# Exponential decay of Clifford randomised benchmarking

I want the mean survival probability of a random Clifford sequence as a function of its length, and the average error per Clifford that its decay gives. I derive both for $n$ qubits with $d=2^n$, then put in the two electron spins of a Si/SiGe double dot, $d=4$.

## 1. Premises and conventions

**Paulis.** $P_0=\mathbb 1$, and $P_a$ with $a=0,\dots,d^2-1$ runs over all tensor products of $\mathbb 1,X,Y,Z$. They are Hermitian, $P_a^2=\mathbb 1$, $\mathrm{Tr}(P_aP_b)=d\,\delta_{ab}$, and any two of them either commute or anticommute. They form a basis of the $d\times d$ matrices.

**Cliffords.** A unitary $C$ is a Clifford if $CP_aC^\dagger$ is a Pauli up to sign for every $a$. I write $\mathcal C(\rho)=C\rho C^\dagger$ and identify unitaries that differ by a phase. Since $\mathcal C$ is linear and fixed by its images of the $P_a$, which lie in a finite set, the resulting group $G$ is finite. The Paulis themselves belong to it.

**Noise.** My premises are:

1. Each implemented Clifford is $\Lambda\circ\mathcal C$: the ideal gate, then a map $\Lambda$.
2. $\Lambda$ is the same for all gates and all positions in the sequence, and it has no memory of earlier gates.
3. $\Lambda$ is completely positive and trace preserving on the $d$-dimensional space, so there is no leakage out of it.
4. The prepared state $\rho$ and the measurement operator $E$, with $0\le E\le\mathbb 1$, may both be faulty, but they do not depend on the sequence or its length.

**Protocol.** I draw $C_1,\dots,C_m$ independently and uniformly from $G$, apply them in this order, and then apply the one Clifford that inverts their product:
$$C_{m+1}=(C_m\cdots C_1)^{-1}.$$
So $m$ counts the random gates and leaves out the inverting gate. The survival probability is the probability of the outcome $E$, and $F(m)$ is its mean over the random draws.

## 2. Turning the sequence into a product of twirls

For one draw the complete map is
$$\mathcal S=\Lambda\,\mathcal C_{m+1}\,\Lambda\,\mathcal C_m\cdots\Lambda\,\mathcal C_1 .$$
I introduce the accumulated ideal gates $D_j=C_jC_{j-1}\cdots C_1$, with $D_0=\mathbb 1$. Then $\mathcal C_j=\mathcal D_j\mathcal D_{j-1}^{-1}$, and the choice of the inverting gate gives $\mathcal D_{m+1}=\mathrm{id}$. Inserting this,
$$\mathcal S=\Lambda\,\mathcal D_m^{-1}\Lambda\,\mathcal D_m\,\mathcal D_{m-1}^{-1}\Lambda\,\mathcal D_{m-1}\cdots\mathcal D_1^{-1}\Lambda\,\mathcal D_1 .$$
Each of the $m$ random gates now contributes one factor $\mathcal D_j^{-1}\Lambda\mathcal D_j$, and the noise of the inverting gate stands alone on the left.

The map $(C_1,\dots,C_m)\mapsto(D_1,\dots,D_m)$ is a bijection of $G^m$ onto itself, because $C_j=D_jD_{j-1}^{-1}$ recovers the gates. A uniform distribution on $G^m$ therefore stays uniform, which means that the $D_j$ are again independent and uniform on $G$. The mean of the product is then the product of the means:
$$\overline{\mathcal S}=\Lambda\,\mathcal M^m,\qquad \mathcal M=\frac1{|G|}\sum_{D\in G}\mathcal D^{-1}\Lambda\,\mathcal D .$$
Premises 1 and 2 enter here: with a $\Lambda$ that varied from gate to gate, the factor at position $j$ would depend on $C_j=D_jD_{j-1}^{-1}$ and would couple neighbouring factors.

## 3. The twirled map is depolarising

**Invariance.** For any Clifford $B$,
$$\mathcal B^{-1}\mathcal M\,\mathcal B=\frac1{|G|}\sum_D(\mathcal D\mathcal B)^{-1}\Lambda(\mathcal D\mathcal B)=\mathcal M,$$
since $DB$ runs over $G$ as $D$ does. Hence $\mathcal M$ commutes with every $\mathcal B$.

**Diagonal form.** Take for $B$ a Pauli $Q$. Let $s_a(Q)=+1$ if $Q$ commutes with $P_a$ and $-1$ if it anticommutes, so that $QP_aQ=s_a(Q)P_a$. I expand $\mathcal M(P_b)=\sum_aM_{ab}P_a$ and compare the two sides of $Q\mathcal M(P_b)Q=\mathcal M(QP_bQ)$:
$$s_a(Q)\,M_{ab}=s_b(Q)\,M_{ab}.$$
For $a\ne b$ the product $P_aP_b$ is, up to a phase, a Pauli $P_c\neq\mathbb 1$. On some qubit $P_c$ has a factor $X$, $Y$ or $Z$; a Pauli $Q$ that acts on this qubit alone, with one of the other two, anticommutes with $P_c$. For this $Q$, $s_a(Q)s_b(Q)=s_c(Q)=-1$, so the signs differ and $M_{ab}=0$. What remains is
$$\mathcal M(P_b)=\lambda_bP_b .$$

**All Paulis other than the identity are connected.** I show that a Clifford takes any $P_a\ne\mathbb 1$ to $\pm Z_1$, the $Z$ of the first qubit.

- The Hadamard gate $H$ exchanges $X$ and $Z$ and takes $Y$ to $-Y$. The phase gate $S=\mathrm{diag}(1,i)$ takes $X$ to $Y$, $Y$ to $-X$, and leaves $Z$. With these gates on the single qubits, each factor of $P_a$ that differs from the identity becomes $Z$, up to sign.
- The controlled-NOT with control $j$ and target $k$ acts by conjugation as $Z_j\to Z_j$, $Z_k\to Z_jZ_k$, $X_j\to X_jX_k$, $X_k\to X_k$. It is thus a Clifford, and it takes $Z_jZ_k$ to $Z_jZ_jZ_k=Z_k$. Each use removes one $Z$, and I repeat it until a single $Z$ is left.
- A swap of two qubits permutes the tensor factors, so it is a Clifford, and it moves this $Z$ to the first qubit.

Going from $P_a$ to $\pm Z_1$ and back along the inverse path to $P_b$ gives a Clifford $B$ with $BP_aB^\dagger=\pm P_b$ for any two Paulis other than $\mathbb 1$. Commutation of $\mathcal M$ with $\mathcal B$ then yields
$$\pm\lambda_bP_b=\mathcal M(BP_aB^\dagger)=B\,\mathcal M(P_a)B^\dagger=\pm\lambda_aP_b ,$$
with the same sign on both sides. So $\lambda_a=\lambda_b$, and I call the common value $p$. It is real because $\mathcal M$ maps Hermitian matrices to Hermitian matrices.

**The identity.** $\Lambda$ preserves the trace, and so does $\mathcal M$. From $\mathrm{Tr}\,\mathcal M(\mathbb 1)=d$ follows $\lambda_0=1$.

Any matrix $A_0$ splits into $\mathrm{Tr}(A_0)\mathbb 1/d$ and a traceless part, which is a combination of the $P_a$ with $a\neq0$. The first part is kept and the second is multiplied by $p$:
$$\boxed{\;\mathcal M(A_0)=p\,A_0+(1-p)\,\mathrm{Tr}(A_0)\,\frac{\mathbb 1}{d}\;}$$

## 4. The value of $p$

The trace of a linear map is unchanged by a similarity transformation. Each term $\mathcal D^{-1}\Lambda\mathcal D$ therefore has the trace of $\Lambda$, and so does their mean $\mathcal M$. The eigenvalues of $\mathcal M$ are 1, once, and $p$, $d^2-1$ times:
$$1+(d^2-1)p=\frac1d\sum_a\mathrm{Tr}\big[P_a\Lambda(P_a)\big].$$

For a concrete model I want this in terms of Kraus operators, $\Lambda(\rho)=\sum_kK_k\rho K_k^\dagger$ with $\sum_kK_k^\dagger K_k=\mathbb 1$. I need the sum $T=\sum_aP_aKP_a$. For any Pauli $Q$, the products $QP_a$ run over all Paulis up to phases, and these phases cancel between the left and right factors, so $QTQ=T$. A matrix that commutes with all Paulis commutes with all matrices, hence $T=c_0\mathbb 1$. Its trace is $d^2\,\mathrm{Tr}K=c_0d$, and so $T=d\,\mathrm{Tr}(K)\,\mathbb 1$. Therefore
$$\frac1d\sum_a\mathrm{Tr}\big[P_aK_kP_aK_k^\dagger\big]=|\mathrm{Tr}K_k|^2 .$$
With the abbreviation $f=\sum_k|\mathrm{Tr}K_k|^2/d^2$,
$$p=\frac{d^2f-1}{d^2-1}.$$
The Cauchy–Schwarz inequality $|\mathrm{Tr}K_k|^2\le d\,\mathrm{Tr}(K_k^\dagger K_k)$, summed over $k$, gives $0\le f\le1$, and hence
$$-\frac1{d^2-1}\le p\le1 .$$
A monotonic exponential decay requires $0<p<1$, which is the condition $1/d^2<f<1$ on the noise.

## 5. Mean survival

Repeated application of $\mathcal M$ keeps the identity part and multiplies the traceless part by $p$ each time:
$$\mathcal M^m(\rho)=p^m\rho+(1-p^m)\frac{\mathbb 1}{d},\qquad\mathrm{Tr}\rho=1 .$$
I apply the remaining $\Lambda$ and take the expectation of $E$:
$$F(m)=\mathrm{Tr}\big[E\,\Lambda\,\mathcal M^m(\rho)\big].$$
Collecting the terms with and without $p^m$,
$$\boxed{\;F(m)=A\,p^m+B,\quad A=\mathrm{Tr}\Big[E\,\Lambda\Big(\rho-\frac{\mathbb 1}{d}\Big)\Big],\quad B=\mathrm{Tr}\Big[E\,\Lambda\Big(\frac{\mathbb 1}{d}\Big)\Big]\;}$$
The preparation $\rho$ enters $A$, the measurement $E$ enters $A$ and $B$, and neither enters $p$. The $\Lambda$ in $A$ and $B$ is the noise of the inverting gate. If that gate had another fixed noise map $\Lambda'$, then $\Lambda'$ would replace $\Lambda$ in $A$ and $B$, and $p$ would stay as it is.

## 6. Average error per Clifford

I define the error of an implemented gate as one minus its fidelity with the ideal output, averaged over pure input states with the unitarily invariant (Haar) measure $d\psi$. For the gate $\Lambda\circ\mathcal C$ this is
$$r=1-\int d\psi\,\langle\psi|C^\dagger\,\Lambda\big(C|\psi\rangle\langle\psi|C^\dagger\big)\,C|\psi\rangle .$$
The integrand depends on $\psi$ through $C\psi$, and the measure is invariant under $\psi\to C\psi$. So every Clifford has the same error,
$$r=1-\int d\psi\,\langle\psi|\Lambda(|\psi\rangle\langle\psi|)|\psi\rangle .$$

The first form also says that $\mathcal C^{-1}\Lambda\,\mathcal C$ has the same average fidelity as $\Lambda$, for each $C\in G$. The average fidelity is linear in the map, so the mean $\mathcal M$ of these maps has it too. For $\mathcal M$ the integrand is a constant:
$$\langle\psi|\mathcal M(|\psi\rangle\langle\psi|)|\psi\rangle=p+\frac{1-p}{d}.$$
Hence
$$\boxed{\;r=1-p-\frac{1-p}{d}=\frac{(d-1)(1-p)}{d}\;}$$
Since $p$ is free of preparation and readout errors, so is $r$. With the formula for $p$ from section 4, $1-p=d^2(1-f)/(d^2-1)$, and the same error reads
$$r=\frac{d\,(1-f)}{d+1}.$$

## 7. Getting $p$ without knowing $A$ and $B$

I take three lengths with equal spacing, $m_1$, $m_2=m_1+k$ and $m_3=m_1+2k$. The differences remove $B$:
$$F(m_1)-F(m_2)=Ap^{m_1}(1-p^k),\qquad F(m_2)-F(m_3)=Ap^{m_1+k}(1-p^k).$$
For $A\neq0$ and $0<p<1$ the quotient removes $A$ as well:
$$p=\left[\frac{F(m_2)-F(m_3)}{F(m_1)-F(m_2)}\right]^{1/k}.$$
The condition $A\ne0$ says that the measurement must distinguish the prepared state from the maximally mixed one after the noise of the inverting gate.

## 8. Illustration: two spins in a Si/SiGe double dot

**Noise model.** I treat a model double dot with one electron spin per dot, $d=4$, and assume all its parameters. One Clifford lasts an assumed $t$ = 500 ns. During this time two processes act, and I lump them into one $\Lambda$ after the ideal gate, equal for all Cliffords.

- *Dephasing.* Each spin loses its coherence independently as $e^{-t/T_2}$, with an assumed $T_2$ = 20000 ns. The map $\rho\to(1-q)\rho+qZ\rho Z$ multiplies the coherences by $1-2q$, so $q=(1-e^{-t/T_2})/2$ = 0.0123.
- *Residual exchange.* An uncompensated coupling $(J/4)\,Z\otimes Z$ with an assumed $J$ = 2 × 10⁻¹⁰ eV produces the unitary $U=\exp(-i\theta\,Z\otimes Z)$ with $\theta=Jt/(4\hbar)$ = 0.0380 rad.

**Decay parameter.** The four Kraus operators are $U$ times $(1-q)\mathbb 1$, $\sqrt{q(1-q)}\,Z_1$, $\sqrt{q(1-q)}\,Z_2$ and $q\,Z_1Z_2$. I write $U=\cos\theta\,\mathbb 1-i\sin\theta\,Z_1Z_2$. The traces of $Z_1U$ and $Z_2U$ vanish, while $\mathrm{Tr}\,U=4\cos\theta$ and $\mathrm{Tr}(Z_1Z_2U)=-4i\sin\theta$. Thus
$$f=(1-q)^2\cos^2\theta+q^2\sin^2\theta,\qquad p=\frac{16f-1}{15},\qquad r=\frac34(1-p).$$
The values are $f$ = 0.97406, $p$ = 0.97233 and $r$ = 2.08 %. The survival approaches $B$ as $e^{-m/m_0}$ with $m_0=-1/\ln p$ = 35.6 Cliffords.

Setting $\theta=0$ leaves dephasing alone, with $r=\frac45[1-(1-q)^2]$ = 1.96 %. Setting $q=0$ leaves exchange alone, with $r=\frac45\sin^2\theta$ = 0.115 %. In this model dephasing is the larger source of error.

**Preparation and readout.** The intended state has both spins in $|0\rangle$, and survival means that both are read as 0. Each spin is prepared in $|1\rangle$ with probability $\epsilon$. A spin in $|0\rangle$ is misread with probability $\eta_0$, and a spin in $|1\rangle$ with probability $\eta_1$. Then
$$\rho=\mathrm{diag}(1-\epsilon,\epsilon)^{\otimes2},\qquad E=\mathrm{diag}(1-\eta_0,\eta_1)^{\otimes2}.$$
The Kraus operators are diagonal, and $\sum_kK_k^\dagger K_k=\mathbb 1$, so $\Lambda$ leaves every diagonal $\rho$ unchanged. The constants of section 5 become
$$B=\frac{(1-\eta_0+\eta_1)^2}{4},\qquad A=\big[(1-\epsilon)(1-\eta_0)+\epsilon\eta_1\big]^2-B .$$

I compare two assumed sets of errors with the same $\Lambda$:

| Quantity | Set a | Set b |
|---|---|---|
| $\epsilon$ (assumed) | 0.02 | 0.1 |
| $\eta_0$ (assumed) | 0.03 | 0.08 |
| $\eta_1$ (assumed) | 0.05 | 0.15 |
| $A$ | 0.64544 | 0.42442 |
| $B$ | 0.26010 | 0.28623 |
| $F$ at $m_1$ = 10 | 0.74760 | 0.60679 |
| $F$ at $m_2$ = 40 | 0.47016 | 0.42435 |
| $F$ at $m_3$ = 70 | 0.35061 | 0.34574 |

**Recovering the error.** I now use the three survival values of each set and forget $A$ and $B$. The quotient of section 7 with $k$ = 30 gives $r$ = 2.08 % for set a and $r$ = 2.08 % for set b. Both agree with the error computed from $\Lambda$.

The survival curve of set b starts below that of set a and levels off above it, although both decay with the same $p$ = 0.97233. Plotted is $F(m)=Ap^m+B$ against the number $m$ of random Cliffords, with $\Lambda$ fixed and the preparation and readout errors of each set held at their values in the table.

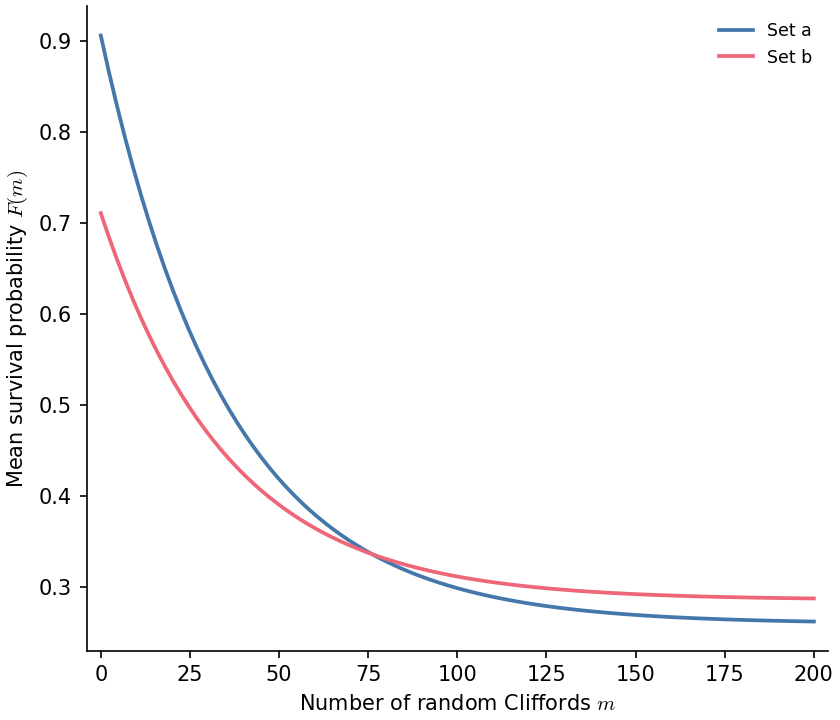

For contrast, I take the single value $F(m_1)$ and insert the constants of faultless preparation and readout for this $\Lambda$, $A=3/4$ and $B=1/4$. This assigns to the gates an error of
$$r_1=\frac34\left\{1-\left[\frac{F(m_1)-1/4}{3/4}\right]^{1/m_1}\right\},$$
which is 3.01 % for set a and 5.37 % for set b. Both exceed $r$, since preparation and readout errors are now counted as gate errors. The three-length quotient removes them: in this model the average error per two-qubit Clifford is $r$ = 2.08 % for either set.